# Do equally stressed faces retune a cantilever?

**Question.** I have a silicon cantilever 100 nm thick, clamped at one end and free at the other, with oxygen adsorbed on both faces. Suppose the oxygen leaves the same surface stress $\tau$ on the top and on the bottom. Two faces of width $b$ then carry an axial force $2\tau b$. Does this force shift the flexural frequencies, as a load along the axis would? And if it doesn't, what can the oxygen change?

## Answer

In linear beam theory the shift is zero for every flexural mode. The free end lets the bulk take up an axial force $-2\tau b$, and the two forces cancel in every cross-section. The problems below build this up, then add the mass and the elasticity of the faces, and end with your cantilever.

**Premises and conventions**

- The axis $x$ runs from the clamp at $0$ to the tip at $L$. The coordinate $z$ is measured from the mid-plane, and the deflection $w(x,t)$ points along $+z$. Primes mean $\partial/\partial x$ and dots mean $\partial/\partial t$.
- The bulk has width $b$, thickness $h$, area $A=bh$, second moment $I=bh^3/12$, Young's modulus $E$ and density $\rho$, all uniform.
- The surface stress $\tau$ is a force per width, positive in tension. It is uniform, equal on the top and bottom faces and, up to Problem 5, independent of strain. The side faces carry none.
- The beam is an Euler–Bernoulli beam: shear deformation and rotary inertia are left out. Strains and slopes are small, and $L$, $b$, $h$ and $\rho$ keep their reference values when the static strain sets in.
- The model is one-dimensional. Each section can strain sideways freely, so the clamp adds no lateral stress.
- No gas or other damping acts on the beam, and no outside force acts on the tip unless a problem adds one.

---

### Problem 1: The static state

The beam lies straight and at rest. Find the axial stress $\sigma_0$ and strain $\varepsilon_0$ of the bulk.

**Solution.** Cut the beam at any $x$ and keep the piece between the cut and the tip. Two axial forces act on it at the cut: $\sigma_0A$ from the bulk and $2\tau b$ from the two faces. Nothing pulls on the tip from outside. Equilibrium therefore requires

$$
\sigma_0 A+2\tau b=0 .
$$

With $A=bh$ and $\sigma_0=E\varepsilon_0$ this gives

$$
\sigma_0=-\frac{2\tau}{h},\qquad \varepsilon_0=-\frac{2\tau}{Eh}.
$$

Call the bulk force $N_b=\sigma_0A=-2\tau b$. Faces in tension put the bulk in compression, and faces in compression put it in tension. The position of the cut was arbitrary, so the sum $N_b+2\tau b$ vanishes in every section. The faces pull at $z=\pm h/2$ with equal force, so they exert no net moment and the beam stays straight.

---

### Problem 2: The energy of a small deflection

Let the beam bend. Find the potential energy to second order in the displacements, and show where $\tau$ drops out.

**Solution.** Let $u(x,t)$ be the axial displacement of the mid-plane. To second order in the slope, the mid-plane strain is

$$
\varepsilon=u'+\tfrac12 w'^2 ,
$$

and the fibre at height $z$ has the strain $e(z)=\varepsilon-zw''$. The bulk energy per length is

$$
\int \tfrac12E\,(\varepsilon-zw'')^2\,dA=\tfrac12EA\,\varepsilon^2+\tfrac12EI\,w''^2 ,
$$

since the integral of $z$ over the section is zero. A face with a constant force $\tau b$ stores $\tau b$ times its strain per length. The two faces together store

$$
\tau b\left[\left(\varepsilon-\tfrac h2w''\right)+\left(\varepsilon+\tfrac h2w''\right)\right]=2\tau b\,\varepsilon .
$$

The curvature terms cancel because the faces are equally stressed.

Now measure the strain from the static state. Put $u=\varepsilon_0x+u_1$, so that $\varepsilon=\varepsilon_0+\eta$ with $\eta=u_1'+\tfrac12w'^2$. The energy per length becomes

$$
\text{const}+\left(EA\varepsilon_0+2\tau b\right)\eta+\tfrac12EA\,\eta^2+\tfrac12EI\,w''^2 .
$$

The bracket is the total axial force of Problem 1, and it is zero. To second order in $u_1$ and $w$ there remains

$$
U_2=\int_0^L\left(\tfrac12EA\,u_1'^2+\tfrac12EI\,w''^2\right)dx .
$$

The cancellation can be read term by term. The slope energy of the faces is $+\tau b\,w'^2$ per length, and the slope energy of the stressed bulk is $\tfrac12N_bw'^2=-\tau b\,w'^2$. A calculation that keeps the first and drops the second assigns the beam a stiffness that it doesn't have.

---

### Problem 3: The same result from forces

Treat the bulk as a body of its own, loaded by its two faces. Find the equation of motion and the condition on the shear force at the tip.

**Solution.** A sheet under tension $\tau b$ that follows the curve $w(x)$ presses on its support with the transverse force $\tau b\,w''$ per length. The two faces thus load the bulk with

$$
q=2\tau b\,w'' .
$$

The bulk itself carries the axial force $N_b$. The equation of a beam under axial force and transverse load reads

$$
EI\,w''''-N_b\,w''+\rho A\,\ddot w=q .
$$

With $N_b=-2\tau b$ the second term on the left is $+2\tau b\,w''$. It equals $q$ on the right, and both drop out:

$$
EI\,w''''+\rho A\,\ddot w=0 .
$$

The tip needs the same care. There the faces end, and they pull the bulk back along the local tangent with the force $2\tau b$. For small slopes the transverse part of this pull is $-2\tau b\,w'(L)$. It must equal the transverse force inside the bulk:

$$
N_b\,w'(L)-EI\,w'''(L)=-2\tau b\,w'(L).
$$

The slope terms cancel again, which leaves $w'''(L)=0$. The two pulls at $\pm h/2$ have no net moment, so $w''(L)=0$. At the clamp $w(0)=w'(0)=0$.

**Check against Problem 2.** Multiply the face loads by $w$ and add the tip pull times $w(L)$. Integration by parts with $w(0)=0$ gives

$$
\int_0^L2\tau b\,w''w\,dx-2\tau b\,w'(L)\,w(L)=-2\tau b\int_0^Lw'^2dx .
$$

The face energy $\tau b\int w'^2dx$ is quadratic in $w$, so its forces give minus twice this energy when multiplied by $w$. The right-hand side is the same. Distributed load and tip pull together thus reproduce the face term in the energy.

---

### Problem 4: The spectrum

Find all flexural frequencies of the stressed cantilever.

**Solution.** Put $w=\phi(\xi)\cos\omega t$ with $\xi=x/L$, and let $\beta^4=\omega^2\rho AL^4/(EI)$. The mode obeys $\phi''''=\beta^4\phi$, where primes on $\phi$ mean derivatives by $\xi$. The solution that meets both clamp conditions is

$$
\phi=a_1(\cosh\beta\xi-\cos\beta\xi)+a_2(\sinh\beta\xi-\sin\beta\xi).
$$

The conditions $\phi''(1)=0$ and $\phi'''(1)=0$ become

$$
\begin{aligned}
a_1(\cosh\beta+\cos\beta)+a_2(\sinh\beta+\sin\beta)&=0,\\
a_1(\sinh\beta-\sin\beta)+a_2(\cosh\beta+\cos\beta)&=0 .
\end{aligned}
$$

A nonzero mode needs a vanishing determinant:

$$
(\cosh\beta+\cos\beta)^2-\sinh^2\beta+\sin^2\beta=2+2\cosh\beta\cos\beta=0 .
$$

The frequencies follow from the positive roots $\beta_n$:

$$
\cosh\beta_n\cos\beta_n=-1,\qquad
\omega_n=\beta_n^2\,\frac{h}{L^2}\sqrt{\frac{E}{12\rho}} .
$$

The first three roots are 1.8751, 4.6941 and 7.8548. Neither the equation for $\beta_n$ nor the factor in front contains $\tau$. **Under the stated premises, an equal and strain-independent surface stress on the two faces leaves every flexural frequency unchanged.**

---

### Problem 5: The contrast with an outside load

Take away the surface stress and pull on the tip with a force $P$ that keeps its direction along $x$. How do the frequencies respond?

**Solution.** When the beam deflects without a change in its length, the tip moves back by $\tfrac12\int w'^2dx$. The load then gains the potential energy $\tfrac12P\int w'^2dx$, and no second term cancels it. In the scaled variables

$$
p=\frac{PL^2}{EI},\qquad \lambda=\omega L^2\sqrt{\frac{\rho A}{EI}},
$$

the mode obeys $\phi''''-p\,\phi''-\lambda^2\phi=0$. The energy gives the tip conditions $\phi''(1)=0$ and $\phi'''(1)=p\,\phi'(1)$. Define $r,s>0$ by

$$
r^2=\tfrac12\left(\sqrt{p^2+4\lambda^2}+p\right),\qquad
s^2=\tfrac12\left(\sqrt{p^2+4\lambda^2}-p\right),
$$

so that $rs=\lambda$ and $r^2-s^2=p$. The clamped solution is

$$
\phi=a_1(\cosh r\xi-\cos s\xi)+a_2\left(\frac{\sinh r\xi}{r}-\frac{\sin s\xi}{s}\right).
$$

The determinant of the two tip conditions yields

$$
2\lambda^2+(p^2+2\lambda^2)\cosh r\cos s+p\lambda\sinh r\sin s=0 .
$$

For $p=0$ one has $r=s=\sqrt\lambda$, and the equation returns to that of Problem 4 with $\lambda=\beta^2$.

The direction of the shift follows from the Rayleigh quotient

$$
\lambda^2=\frac{\int_0^1\phi''^2d\xi+p\int_0^1\phi'^2d\xi}{\int_0^1\phi^2d\xi}.
$$

The factor behind $p$ is positive for each nonzero clamped shape. By the min–max theorem every eigenvalue $\lambda_n^2$ thus rises with $p$. For $p>-\pi^2/4$, which means a compression below the Euler buckling load, all of them are positive.

An outside load $P=2\tau b$ has

$$
p=\frac{24\,\tau L^2}{Eh^3}.
$$

The stressed faces of Problem 1 come with the bulk force $-2\tau b$, so their net force has $p=0$. The outside load and the surface stress differ in this one entry.

---

### Problem 6: Mass and elasticity of the faces

Let each face carry an adsorbed mass $m_s$ per area, and let its stress depend on strain as $\tau+Se$ with a surface modulus $S$. What happens to the frequencies?

**Solution.** The strain-dependent part adds $\tfrac12Sb\,e^2$ per length on each face. The two faces add

$$
\tfrac12Sb\left[\left(\varepsilon-\tfrac h2w''\right)^2+\left(\varepsilon+\tfrac h2w''\right)^2\right]
=Sb\,\varepsilon^2+\tfrac14Sbh^2\,w''^2 .
$$

The first term raises the axial stiffness from $EA$ to $EA+2Sb$. The static strain is now fixed by

$$
(EA+2Sb)\,\varepsilon_0+2\tau b=0 ,
$$

and the left-hand side is again the factor in front of $\eta$. The stress $\tau$ therefore drops out as before. The second term raises the bending stiffness:

$$
EI\;\to\;EI+\tfrac12Sbh^2=EI\left(1+\frac{6S}{Eh}\right).
$$

The mass per length becomes $\rho A+2m_sb=\rho A\,(1+2m_s/\rho h)$. Both factors are uniform along the beam, so the mode shapes and the roots $\beta_n$ stay. For every mode

$$
\frac{\omega_n'}{\omega_n}=\sqrt{\frac{1+6S/(Eh)}{1+2m_s/(\rho h)}} ,
$$

where $\omega_n'$ belongs to the covered beam. To first order in $S$ and $m_s$ the relative shift is

$$
\frac{\Delta\omega}{\omega}=\frac{3S}{Eh}-\frac{m_s}{\rho h}.
$$

The two contributions cancel, to all orders in the formula above, when

$$
S=S^*=\frac{m_sE}{3\rho} .
$$

A larger $S$ raises the frequencies and a smaller one lowers them.

---

### Problem 7: The silicon cantilever with oxygen

The beam is 100 nm thick, 500 nm wide and 5000 nm long, and lies along a cube axis of silicon, with its faces and sides normal to the other two. Find the forces in a section, the frequencies, and the shift from the oxygen.

**Data.** The elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). The rest are assumed model parameters: a density of 2300 kg/m³, a surface stress of −0.2 N/m on each covered face, and 7 × 10¹⁴ oxygen atoms per cm² on each face. The clean faces are assumed free of surface stress. An oxygen atom has a mass of 16 amu. The frequencies and shifts are therefore those of the model.

**Step 1: Young's modulus.** The beam is stressed along its axis and free sideways. Zero lateral stress requires

$$
C_{12}e_1+(C_{11}+C_{12})e_2=0
$$

for the equal lateral strains $e_2=e_3$. Inserting $e_2$ into $\sigma_1=C_{11}e_1+2C_{12}e_2$ gives

$$
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} ,
$$

which is 130 GPa.

**Step 2: Forces in a section.** Problem 1 gives a bulk stress of 4 MPa, which is tensile, and a static strain of 3.08 × 10⁻⁵. The axial forces are:

| Part of the section | Axial force (nN) |
|---|---:|
| two faces, $2\tau b$ | −200 |
| bulk, $\sigma_0bh$ | 200 |
| sum | 0 |

**Step 3: Frequencies.** The sum is zero, so the formula of Problem 4 holds with and without the surface stress. The oxygen mass per area of one face is its number of atoms per area times the atomic mass, or 1.86 × 10⁻⁷ kg/m². The last column includes this mass with $S=0$.

| Mode | $f_n=\omega_n/2\pi$ for any $\tau$ (MHz) | with oxygen mass (MHz) |
|---:|---:|---:|
| 1 | 4.85835 | 4.85442 |
| 2 | 30.4467 | 30.4222 |
| 3 | 85.2518 | 85.1829 |

The surface stress contributes nothing to the step between the two columns. The mass lowers each frequency by 0.0808 percent.

**Step 4: The outside load for comparison.** A tip load $P$ equal to the face force $2\tau b$ would have $p=$ −0.923. The frequency equation of Problem 5 then puts the first mode at 3.90 MHz, a relative change of −19.8 percent. This is the shift one would predict for the oxygen by counting the force in the faces and leaving out the force in the bulk.

Surface stress $\tau$ is varied in the plot of the first-mode frequency, for a beam 100 nm thick and 5000 nm long with $E=$ 130 GPa, a density of 2300 kg/m³ and no adsorbed mass. With equally stressed faces the frequency stays constant, while under an outside tip load $P=2\tau b$ it rises with $\tau$. The two curves meet only at $\tau=0$.

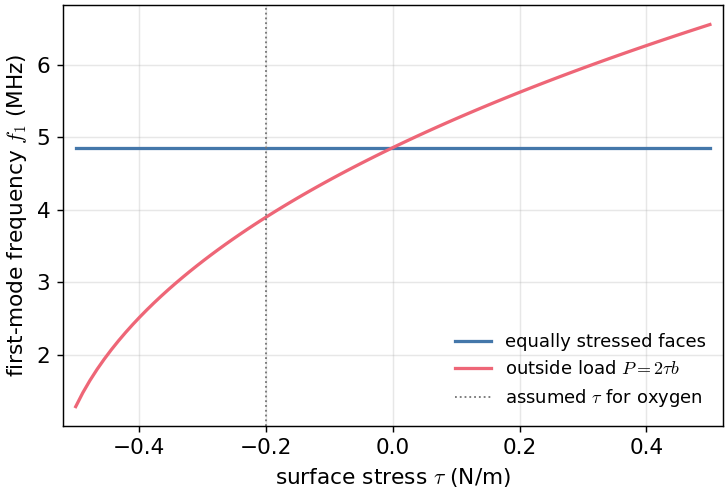

**Step 5: What a measured shift could tell.** With the mass above, the balance value of the surface modulus is $S^*=$ 3.50 N/m. Within this model, a net fall in frequency means $S<S^*$, and a net rise means $S>S^*$. If the mass is known, the shift determines $S$ through the formula of Problem 6. It gives no information on $\tau$, since each value of $\tau$ yields the same frequencies.